# The totally irreversible wave in linear sweep voltammetry

A dissolved species O is reduced at a planar electrode of area $A$ that faces a half-space of unstirred solution. The conventions and premises below hold for all problems.

- Cathodic current is positive. The potential moves in the negative direction, $E = E_i - vt$, with scan rate $v>0$.
- Each molecule of O takes up $n$ electrons in all. The first electron transfer is rate-determining, has the transfer coefficient $\alpha$ and does not run backwards. The later steps are fast.
- The rate constant of the first step is $k_f = k^0\exp[-\alpha F(E-E^{0\prime})/RT]$. Thus $k^0$ is the value of $k_f$ at $E = E^{0\prime}$, the formal potential of that step.
- O moves by diffusion alone, with diffusion coefficient $D$ and bulk concentration $C^*$. The ohmic drop and the charging current are left out.
- The sweep starts so far positive that the solution is still uniform. In the equations this start is moved to $t\to-\infty$.

## Problem 1. One variable for the whole wave

Write down the diffusion problem for $C(x,t)$, where $x$ is the distance from the electrode. Show that the current has the form

$$i = nFAC^*\sqrt{Db}\;\psi(y),\qquad b=\frac{\alpha F v}{RT},\qquad y=\frac{k_f}{\sqrt{Db}},$$

in which the function $\psi$ contains no parameter.

### Solution

The concentration obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad D\left.\frac{\partial C}{\partial x}\right|_{x=0}=k_f\,C(0,t),\qquad C\to C^*\ \text{for } x\to\infty \text{ or } t\to-\infty .$$

The middle equation says that the diffusive supply equals the rate of reaction. Since each reacting molecule takes $n$ electrons, $i=nFAk_fC(0,t)$.

Because $E$ falls linearly in time, $k_f$ grows as $e^{bt}$, and so does $y$. Take $s=\ln y$ as the time variable, $\xi=x\sqrt{b/D}$ as the distance and $c=C/C^*$ as the concentration. Then $\partial/\partial t=b\,\partial/\partial s$, and the problem becomes

$$\frac{\partial c}{\partial s}=\frac{\partial^2 c}{\partial \xi^2},\qquad \left.\frac{\partial c}{\partial \xi}\right|_{\xi=0}=e^{s}c(0,s),\qquad c\to1\ \text{for } \xi\to\infty \text{ or } s\to-\infty .$$

No parameter is left. The surface concentration is therefore a function $\theta(y)$ of $y$ alone, and

$$i=nFAC^*k_f\,\theta(y)=nFAC^*\sqrt{Db}\;y\,\theta(y).$$

Hence $\psi(y)=y\,\theta(y)$. A change of $v$, $D$ or $k^0$ shifts the wave along the potential axis or rescales its height, but leaves $\psi$ as it is.

## Problem 2. The wave as a power series

Solve the scaled problem with a sum of terms that are exponential in both $s$ and $\xi$. Find $\theta(y)$ and $\psi(y)$.

### Solution

The function $e^{js-\sqrt{j}\,\xi}$ satisfies the diffusion equation: the derivative in $s$ gives a factor $j$, and so do the two derivatives in $\xi$. For $j=1,2,\dots$ it vanishes far from the electrode and at early times. Try

$$c=1-\sum_{j=1}^{\infty}a_j\,e^{js}e^{-\sqrt{j}\,\xi}.$$

With $e^s=y$, the condition at the electrode reads

$$\sum_{j\ge1}\sqrt{j}\,a_j\,y^j=y-\sum_{j\ge1}a_j\,y^{j+1}.$$

Equal powers of $y$ give $a_1=1$ and $\sqrt{j+1}\,a_{j+1}=-a_j$, so that

$$a_j=\frac{(-1)^{j-1}}{\sqrt{j!}} .$$

At $\xi=0$ this yields

$$\theta(y)=\sum_{m=0}^{\infty}\frac{(-1)^m y^m}{\sqrt{m!}},\qquad \psi(y)=\sum_{m=0}^{\infty}\frac{(-1)^m y^{m+1}}{\sqrt{m!}} .$$

The ratio of successive terms has the size $y/\sqrt{m+1}$, which tends to zero. The series thus converge for every $y$.

This is the solution sought. Let $\delta$ be the difference of two solutions, square-integrable in $\xi$, with a norm that vanishes at early times. Integration by parts gives

$$\frac12\frac{d}{ds}\int_0^\infty\delta^2\,d\xi=-e^s\,\delta(0,s)^2-\int_0^\infty\left(\frac{\partial\delta}{\partial\xi}\right)^2d\xi\le0 .$$

The norm starts from zero and cannot grow, so $\delta=0$.

At the foot of the wave, where $y\to0$, the series gives $\theta\to1$ and $i\to nFAC^*k_f$. There $\ln i$ is linear in $E$ with slope $-\alpha F/RT$.

## Problem 3. A check through the history of the current

The surface concentration can also be found from the past flux. A flux $J(\tau)$ taken out at the wall of a half-space during $d\tau$ lowers the wall concentration at a later time $t$ by $J\,d\tau/\sqrt{\pi D(t-\tau)}$. Write this law in terms of $\psi$ and $\theta$, and show that the series satisfy it.

### Solution

The flux is $J=i/(nFA)=C^*\sqrt{Db}\,\psi$. Put $w=b(t-\tau)$. At the earlier time the variable $y$ was smaller by the factor $e^{-w}$. Summing over the past gives

$$\theta(y)=1-\frac{1}{\sqrt\pi}\int_0^\infty\frac{\psi(ye^{-w})}{\sqrt{w}}\,dw .$$

The term of $\psi$ with power $y^j$ has the coefficient $\sqrt{j}\,a_j$. With

$$\int_0^\infty\frac{e^{-jw}}{\sqrt w}\,dw=\sqrt{\frac{\pi}{j}}$$

the right side becomes $1-\sum_j a_jy^j$, which is the series for $\theta$.

A numerical integration at $y=2$ gives 0.24754 for the right side, and the series for $\theta$ gives 0.24754.

## Problem 4. Height and position of the peak

Find the first maximum of the current in the sweep. Express the peak current $i_p$ and the peak potential $E_p$ through it.

### Solution

Since $y$ grows steadily with time, the current peaks where $\psi'(y)=0$:

$$\sum_{m=0}^{\infty}\frac{(-1)^m(m+1)\,y^m}{\sqrt{m!}}=0 .$$

Keep the terms up to $m=60$. For $y\le3$ the terms near and beyond this cut alternate in sign and decrease in size, so the error of the sum is smaller than the first omitted term. For $\psi$ and for $\psi'$ it is at most 1 × 10⁻¹¹. Some values of the wave are:

| $y$ | $\theta(y)$ | $\psi(y)$ |
|---|---|---|
| 1/2 | 0.6361 | 0.3181 |
| 1 | 0.4386 | 0.4386 |
| 2 | 0.2475 | 0.4951 |
| 3 | 0.1626 | 0.4877 |

The root of $\psi'$ between 1 and 3 is $y_p=$ 2.182. The corresponding logarithm and height are

- $\ln y_p=$ 0.780,
- $\psi_p=\psi(y_p)=$ 0.4958.

To see that no earlier maximum exists, integrate $|\psi'|$ from 0 to $y_p$. The result is 0.4958, equal to $\psi_p$, so $\psi$ rises all the way to $y_p$. In the same manner, the integral from $y_p$ to 3 equals $\psi_p-\psi(3)$, so $\psi$ falls throughout that range.

Why does the current fall after the peak although $k_f$ keeps growing? The plot shows the scaled current $\psi=y\,\theta$ and the surface concentration $\theta$ against $y$, with the series summed up to $m=$ 120; on the logarithmic axis, equal distances are equal steps of potential. Up to $y_p$ the growth of $y$ outweighs the loss of reactant at the electrode, while beyond it $\theta$ falls faster than $1/y$ and the current declines.

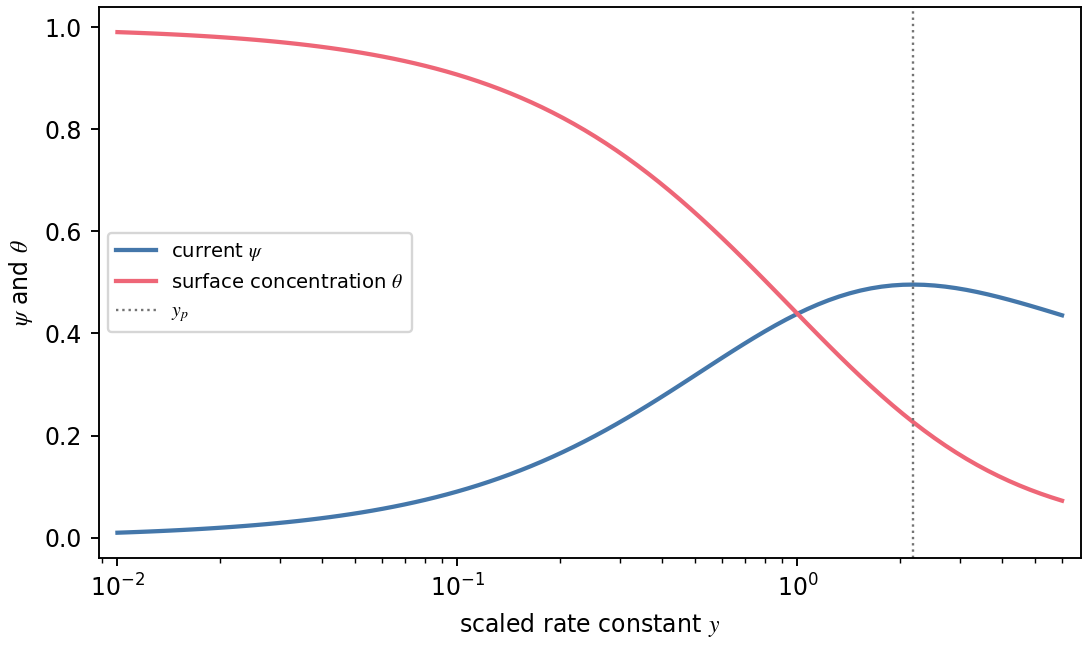

The peak current follows from Problem 1:

$$i_p=\psi_p\,nFAC^*\left(\frac{\alpha FvD}{RT}\right)^{1/2}.$$

For the potential, set $k_f(E_p)=y_p\sqrt{Db}$ and take the logarithm:

$$E_p=E^{0\prime}-\frac{RT}{\alpha F}\left[\ln y_p+\ln\frac{(\alpha FvD/RT)^{1/2}}{k^0}\right].$$

The peak current is proportional to $\sqrt v$ and does not depend on $k^0$. A smaller $k^0$ moves the peak to more negative potentials and leaves its height unchanged.

## Problem 5. Width of the wave and shift with scan rate

Let $E_{p/2}$ be the potential on the rising side at which $i=i_p/2$. Find $|E_p-E_{p/2}|$ and the shift of $E_p$ when $v$ is raised tenfold.

### Solution

At fixed scan rate, $y$ is proportional to $k_f$. Two points of the wave are therefore separated by

$$E_1-E_2=\frac{RT}{\alpha F}\ln\frac{y_2}{y_1}.$$

The equation $\psi(y_h)=\psi_p/2$ has the root $y_h=$ 0.3407 below the peak. Hence

$$|E_p-E_{p/2}|=\lambda\,\frac{RT}{\alpha F},\qquad \lambda=\ln\frac{y_p}{y_h},$$

with $\lambda=$ 1.857. The width contains neither $k^0$ nor $D$ nor $v$, so at known temperature it fixes $\alpha$.

In the formula for $E_p$ the scan rate stands under a square root inside the logarithm. A tenfold increase of $v$ thus changes the peak potential by

$$\Delta E_p=-\frac{\ln 10}{2}\,\frac{RT}{\alpha F},$$

where $(\ln10)/2=$ 1.15. Both the width and the shift scale as $1/\alpha$. Their ratio is a pure number, which offers a test of the mechanism without any fitted parameter: $|\Delta E_p|/|E_p-E_{p/2}|=$ 0.620.

## Problem 6. Peak current against peak potential

Eliminate the scan rate between $i_p$ and $E_p$. What does the remaining constant mean?

### Solution

At the peak, $\sqrt{Db}=k_f(E_p)/y_p$. Insert this into $i_p=\psi_p\,nFAC^*\sqrt{Db}$:

$$i_p=\theta_p\,nFAC^*k^0\exp\left[-\frac{\alpha F}{RT}\left(E_p-E^{0\prime}\right)\right],\qquad \theta_p=\frac{\psi_p}{y_p}.$$

The constant is $\theta_p=$ 0.227. By Problem 1 it is the surface concentration at the peak in units of $C^*$. The current therefore peaks while reactant is still present at the electrode, and this fraction is the same at every scan rate.

If peaks are recorded at several scan rates, a plot of $\ln i_p$ against $E_p-E^{0\prime}$ is a straight line of slope $-\alpha F/RT$. Its intercept at $E_p=E^{0\prime}$ is $\ln(\theta_p nFAC^*k^0)$. Neither $D$ nor $v$ is needed to read off $\alpha$ and $k^0$.

## Problem 7. Hydrogen peroxide at a gold contact pad

A square gold contact pad of side 3 mm on a chip is the working electrode in a dilute aqueous rinse at 298 K. The rinse holds 1 mol/m³ of hydrogen peroxide, a buffer and an inert electrolyte. The overall reaction is

$$\mathrm{H_2O_2+2H^++2e^-\to2H_2O},$$

so $n=2$. The model takes the first electron transfer as rate-determining, the pH as constant and the peroxide reduction as the sole reaction. Its parameters are assumed: $\alpha=$ 0.4, $D=$ 10⁻⁵ cm²/s and $k^0=$ 10⁻⁶ cm/s.

Predict the waves at 0.1 V/s and 1 V/s for sweeps that start at $E^{0\prime}$. Check that planar diffusion and the start at $t\to-\infty$ are consistent with these conditions.

### Solution

The area is $A=$ 9.00 mm². At the lower scan rate, $b=$ 1.56 s⁻¹ and $\sqrt{Db}=$ 0.00395 cm/s. The formulas of Problems 4 and 5 give:

| Quantity | 0.1 V/s | 1 V/s |
|---|---|---|
| $i_p$ in A | 3.40 × 10⁻⁵ | 1.07 × 10⁻⁴ |
| $E_p-E^{0\prime}$ in V | −0.582 | −0.656 |
| $E_{p/2}-E^{0\prime}$ in V | −0.462 | −0.536 |

The width is 0.119 V at both scan rates, and the peak moves by 0.0739 V in the negative direction. The surface concentration of peroxide at each peak is 0.227 mol/m³.

*Planar diffusion.* The length that scales the distance in Problem 1 is $\sqrt{D/b}$. At the lower scan rate it is 0.0253 mm, less than one hundredth of the side of the pad. At the higher scan rate it is smaller by the factor $\sqrt{10}$.

*Start of the sweep.* At $E^{0\prime}$ the variable $y$ has the value $y_i=k^0/\sqrt{Db}$, which is 2.53 × 10⁻⁴ at the lower scan rate. The solution is then uniform, $c=1$. The series has already subtracted an amount whose terms alternate and decrease, so this amount lies between 0 and $y_i$.

The difference between the true $c$ and the series obeys the diffusion equation and the same condition at the electrode. By the maximum principle it stays between 0 and $y_i$. At the potential $E_p$ the current thus exceeds the series value by a fraction of at most $y_i/\theta_p$, which is 0.11 %. At the higher scan rate $y_i$ is smaller, and so is the bound.

## Problem 8. Reading the kinetics from two peaks

For the same pad, rinse and temperature, consider two made-up readings. At 0.05 V/s the peak current is 2.4 × 10⁻⁵ A, and the peak lies 0.560 V negative of $E^{0\prime}$. At 0.5 V/s the current is 7.6 × 10⁻⁵ A, and the peak lies 0.634 V negative of $E^{0\prime}$.

Find $\alpha$, $k^0$ and $D$. How does an error of 1 mV in the separation of the two peaks affect $k^0$?

### Solution

The first question is whether the heights follow the square root of the scan rate. Their ratio is 3.17, and $\sqrt{v_b/v_a}=$ 3.16. The two agree within one hundredth.

Let $d_a$ and $d_b$ be the distances of the peaks from $E^{0\prime}$, both positive. The slope found in Problem 6 gives

$$\alpha=\frac{RT}{F}\,\frac{\ln(i_b/i_a)}{d_b-d_a},$$

which is 0.400. The same relation, solved for the rate constant, reads

$$k^0=\frac{i_a}{\theta_p\,nFAC^*}\exp\left(-\frac{\alpha Fd_a}{RT}\right),$$

and gives $k^0=$ 9.90 × 10⁻⁷ cm/s. The diffusion coefficient follows from the peak height:

$$D=\frac{RT}{\alpha Fv_a}\left(\frac{i_a}{\psi_p\,nFAC^*}\right)^2,$$

with the value 9.98 × 10⁻⁶ cm²/s. All three results lie within one twentieth of the parameters assumed in Problem 7, so the readings fit that model.

For the error, let the separation $d_b-d_a$ grow by a small amount $\varepsilon$ at fixed $d_a$. To first order, $\alpha$ falls by the fraction $\varepsilon/(d_b-d_a)$. The exponent in $k^0$ then changes such that

$$\delta\ln k^0=\frac{\alpha Fd_a}{RT}\,\frac{\varepsilon}{d_b-d_a}.$$

For $\varepsilon=$ 1 mV, $\alpha$ falls by 1.4 %, while $\ln k^0$ rises by 0.12. The factor $\alpha Fd_a/RT=$ 8.72 magnifies the error, because $k^0$ is obtained by extrapolating from the peaks back to $E^{0\prime}$.